A model chain of Gaussian functions, one per site, holds independent electrons in a potential of period two sites, with the lower band filled. Its density matrix in this basis, $P_{0R}$, fades with distance $R$. How fast depends on $A=\alpha a^2$, where $\alpha$ is the Gaussian exponent and $a$ the spacing. The potential strength is $v=2$ in units of $\hbar^2/(ma^2)$. Panel (b) hides $A$ for three chains; their slopes, carried over to the solid curve in panel (a), should reveal it.

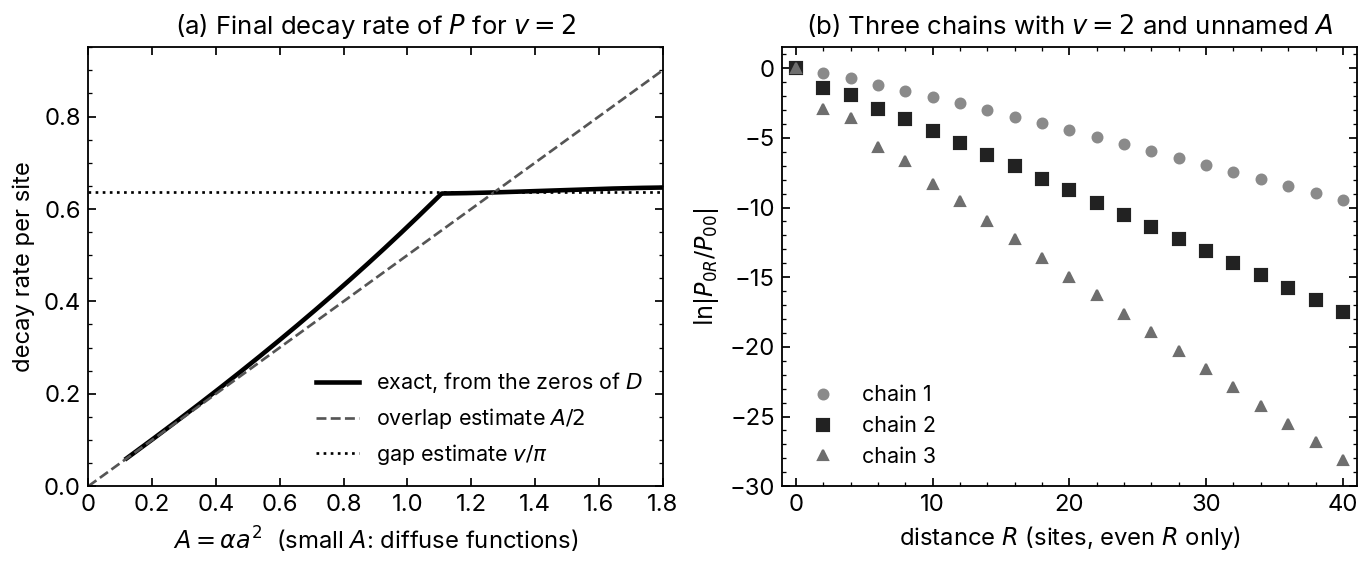

The points at $R=20$ and $R=40$ can be read to about $\pm0.3$, which leaves $\pm0.02$ on each slope.

| | $\ln$ ratio at 20 | at 40 | decay per site | $A$ from solid curve |
|---|---|---|---|---|
| chain 1 | −4.5 | −9.5 | 0.25 | 0.5 |
| chain 2 | −8.8 | −17.5 | 0.44 | 0.8 |
| chain 3 | −15.0 | −28.1 | 0.66 | right of the kink |

In panel (b) the chains fan out almost evenly, yet only two of them give up their $A$. Chain 3 yields a lower bound, to be read where the solid curve bends, near 1.1. From there to the right edge the curve rises by only about 0.01. Over 20 sites that shifts the logarithm by 0.2, less than the height of a triangle.

Chain 3's rate even lies slightly above the curve. At large distance the exponential comes with a factor $R^{-1/2}$, which adds $\tfrac12\ln 2\approx0.35$ to the drop between 20 and 40 sites, or 0.017 per site. Without it the rate is 0.64, back on the plateau. For chains 1 and 2 a correction of that size would move $A$ by only 0.03.

Chain 3 keeps its $A$ hidden because something else limits its decay. Left of the kink, the overlap of the Gaussians sets the slower decay, at a rate that climbs with $A$, so the slope measures the basis. Right of it, the band gap takes over, at a rate near $v/\pi\approx0.64$. That estimate contains no $A$, and all three chains share the same $v$.